# The cheapest layer count, inferred from two pilot runs

## Model and data

Consider a model vertical-gate memory array with $N$ stacked channel layers, each needing its own patterning. We adopt three premises.

- A wafer costs $W=C_0+cN$, where $C_0>0$ covers the shared steps and $c>0$ covers one layer.
- The die yield is $Y=Y_0e^{-qN}$. The shared parts work with probability $Y_0$, each layer works independently with probability $e^{-q}$ ($q>0$), and any failure discards the die.
- Each layer holds $b$ bits per wafer, independent of $N$.

The following readings were made up for this exercise and rounded. Costs are in an arbitrary unit.

| Run $i$ | Layers $N_i$ | Wafer cost $W_i$ | Yield $Y_i$ |
|---|---|---|---|
| 1 | 8 | 5.03 | 0.82 |
| 2 | 32 | 10.95 | 0.57 |

Each cost has a relative standard deviation $\varepsilon$ of 2 %, and each yield an absolute standard deviation $\sigma_Y$ of 0.02. The four errors are independent, and we propagate them to first order. The unknowns are $C_0$, $c$, $Y_0$, $q$ and the layer count of least cost per good bit.

## Step 1: Recover the parameters

**Predict before reading on:** which functions of the readings are linear in $N$?

They are $W$ and $\ln Y$. With $\Delta=N_2-N_1$, the two straight lines give

$$c=\frac{W_2-W_1}{\Delta},\qquad C_0=\frac{N_2W_1-N_1W_2}{\Delta},$$

$$q=\frac{\ln Y_1-\ln Y_2}{\Delta},\qquad \ln Y_0=\frac{N_2\ln Y_1-N_1\ln Y_2}{\Delta}.$$

Independent errors add in quadrature, each weighted by its partial derivative. Writing $e_i=\sigma_Y/Y_i$ for the standard deviation of $\ln Y_i$, we obtain:

| Parameter | Standard deviation | Result |
|---|---|---|
| $C_0$ | $\varepsilon\sqrt{N_2^2W_1^2+N_1^2W_2^2}/\Delta$ | 3.06 ± 0.15 |
| $c$ | $\varepsilon\sqrt{W_1^2+W_2^2}/\Delta$ | 0.247 ± 0.010 |
| $q$ | $\sqrt{e_1^2+e_2^2}/\Delta$ | 0.0152 ± 0.0018 |
| $Y_0$ | $Y_0\sqrt{N_2^2e_1^2+N_1^2e_2^2}/\Delta$ | 0.926 ± 0.032 |

Four readings fix four parameters, so the forms of $W$ and $Y$ remain premises that these data do not test.

## Step 2: Locate the minimum

The cost per good bit is

$$K(N)=\frac{(C_0+cN)\,e^{qN}}{bY_0N}.$$

**Predict:** which parameters drop out of the optimum?

The constant factors $b$ and $Y_0$ do. Treating $N$ as continuous and setting $r=C_0/c$,

$$\frac{d\ln K}{dN}=\frac{1}{r+N}+q-\frac1N=q-\frac{r}{N(r+N)}.$$

This derivative rises monotonically from $-\infty$ to $q$, so its single zero is the minimum. It satisfies

$$qN^*\left(1+\frac{N^*}{r}\right)=1, \tag{1}$$

whose positive root is

$$N^*=\frac{C_0}{2c}\left[\sqrt{1+\frac{4c}{qC_0}}-1\right].$$

The data give $r$ = 12.4 and $N^*$ = 23.1. Comparing $K$ at the two neighbouring integers selects 23 layers.

Let $f=N^*/(r+N^*)$ be the share of the wafer cost spent on layers at the optimum, here 0.65. Equation (1) becomes $qN^*=1-f$. The cost of patterning each layer therefore lowers the optimum by the factor $1-f$ from its $c\to0$ limit $1/q$, which is 66 layers.

## Step 3: Carry the errors to the optimum

**Predict:** may the relative errors of $C_0$ and $c$ be added in quadrature to give that of $r$?

They may not, because they are correlated: raising $W_2$ raises $c$ and lowers $C_0$. Return to the independent readings through $W_2/W_1=(r+N_2)/(r+N_1)$. With $\delta$ denoting a small change, logarithmic differentiation gives

$$\delta\ln r=A\,(\delta\ln W_1-\delta\ln W_2),\qquad A=\frac{(r+N_1)(r+N_2)}{r\Delta}.$$

Here $A$ = 3.04, so $r$ has a relative standard deviation $\sqrt2A\varepsilon$ of 8.6 %. Ignoring the correlation would give the smaller value 6.4 %.

**Predict:** do the costs or the yields contribute more to the error in $N^*$?

Differentiating the logarithm of (1) gives

$$\delta\ln q+(1+f)\,\delta\ln N^*-f\,\delta\ln r=0.$$

Substituting $\delta\ln r$ and the expression for $q$ from Step 1,

$$\delta\ln N^*=\frac{fA\,(\delta\ln W_1-\delta\ln W_2)}{1+f}-\frac{\delta\ln Y_1-\delta\ln Y_2}{(1+f)\,q\Delta}.$$

A calibration factor common to both costs, or to both yields, cancels. For the independent errors, the relative standard deviation $s$ of $N^*$ obeys

$$s^2=\frac{2f^2A^2\varepsilon^2}{(1+f)^2}+\frac{e_1^2+e_2^2}{(1+f)^2q^2\Delta^2}.$$

The square roots of the two terms are 3.4 % for the costs and 7.1 % for the yields, so the yields contribute more. Together they give $s$ = 7.9 %, or

$N^*$ = 23.1 ± 1.8 layers.

## Step 4: Price the uncertainty

**Predict:** does this error raise the cost per bit by a similar percentage?

The first derivative vanishes at the minimum, so the penalty starts at second order. With $u=\ln N$,

$$\left.\frac{d^2\ln K}{du^2}\right|_{N^*}=f(1-f)+qN^*=1-f^2.$$

Missing the optimum by $\delta u$ thus costs, to second order,

$$\frac{\delta K}{K}=\tfrac12(1-f^2)\,(\delta u)^2.$$

The mean of $(\delta u)^2$ over the data errors is $s^2$. With the inferred $f$, and $N$ still continuous, the expected excess cost per bit is 0.18 %, less than a tenth of the relative uncertainty in the layer count.

The minimum is so shallow that the excess cost $K(N)/K(N^*)-1$, plotted against $N$ for the inferred $r$ = 12.4 and $q$ = 0.0152, reaches only about 0.2 % at the marked lines, one standard deviation either side of $N^*$. Between them the second-order form is indistinguishable from the full model. Farther out the penalty grows, and the full model gives 3.3 % at the 32 layers of run 2 and 32 % at the 8 layers of run 1.

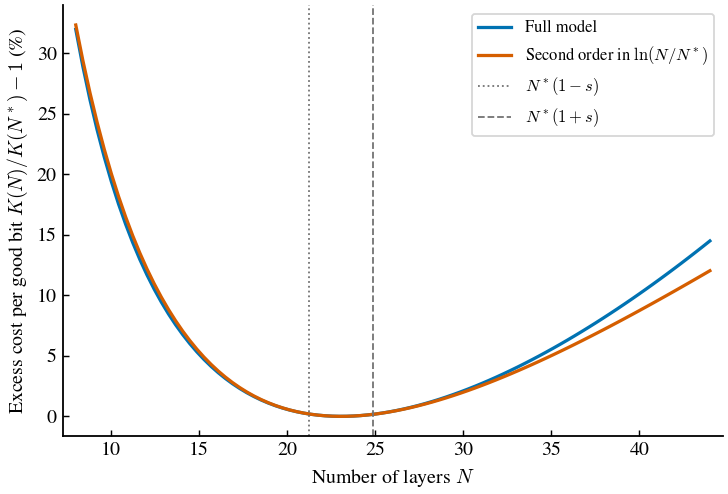

